# Which donor charges?

Three model semiconductors at 1200 K contain fully ionized acceptors of charge −1. Each crystal has one species of native donor, and all species are dilute and noninteracting. Use the right-hand half of each panel to find the donor charges.

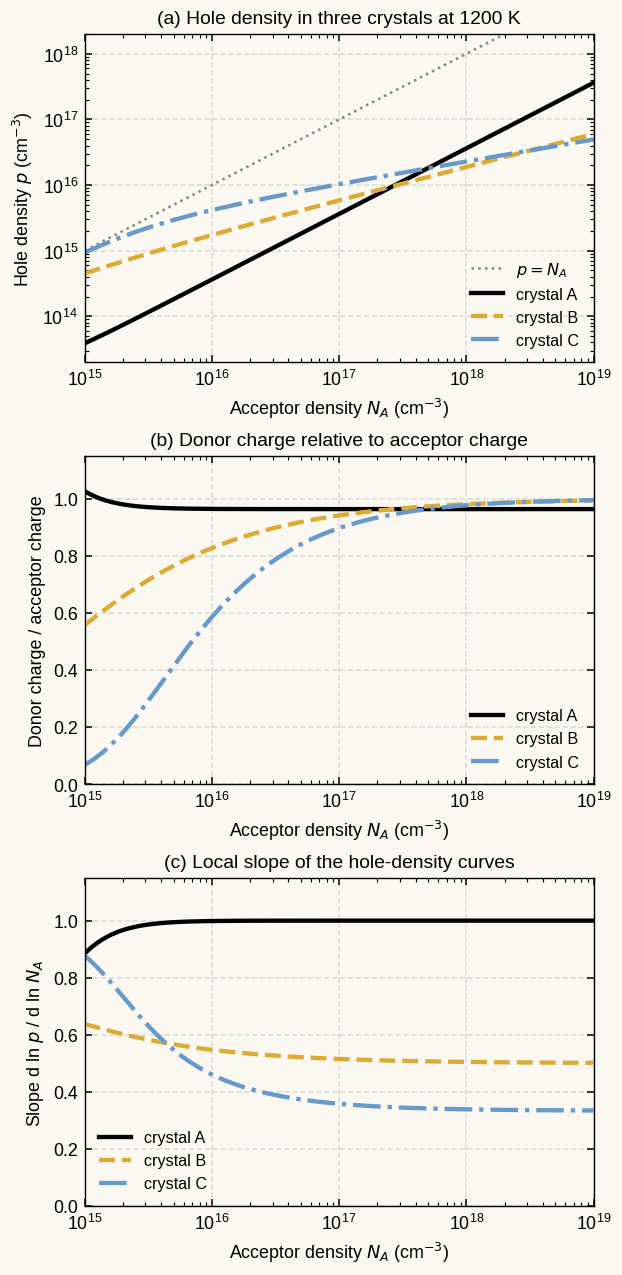

**Which charges belong to crystals A, B and C, in that order?**

1. No donors, +1, +2
2. +1, +2, +2, with donors harder to form in C than in B
3. +1, +2, +3
4. +2 at a frozen density, +2, +3, the last two in equilibrium

## Answer: 3

Equilibrium donors of charge $+q$ have a density proportional to $p^q$ at fixed chemical potentials. When they balance nearly all the acceptor charge, $p\propto N_A^{1/q}$. The right-hand ends in (c) therefore give $q$ for B and C. A stays linear despite strong compensation because $q=1$ fixes the ratio of donors to holes.

**Why the others fail**

- **1:** Without donors, A would follow the dotted line in (a).
- **2:** Harder formation delays the bend in (c), but with negligible electrons, $q=2$ cannot take the slope below 1/2. C goes lower.
- **4:** A frozen donor density would make A's ratio in (b) fall as $1/N_A$. It stays level.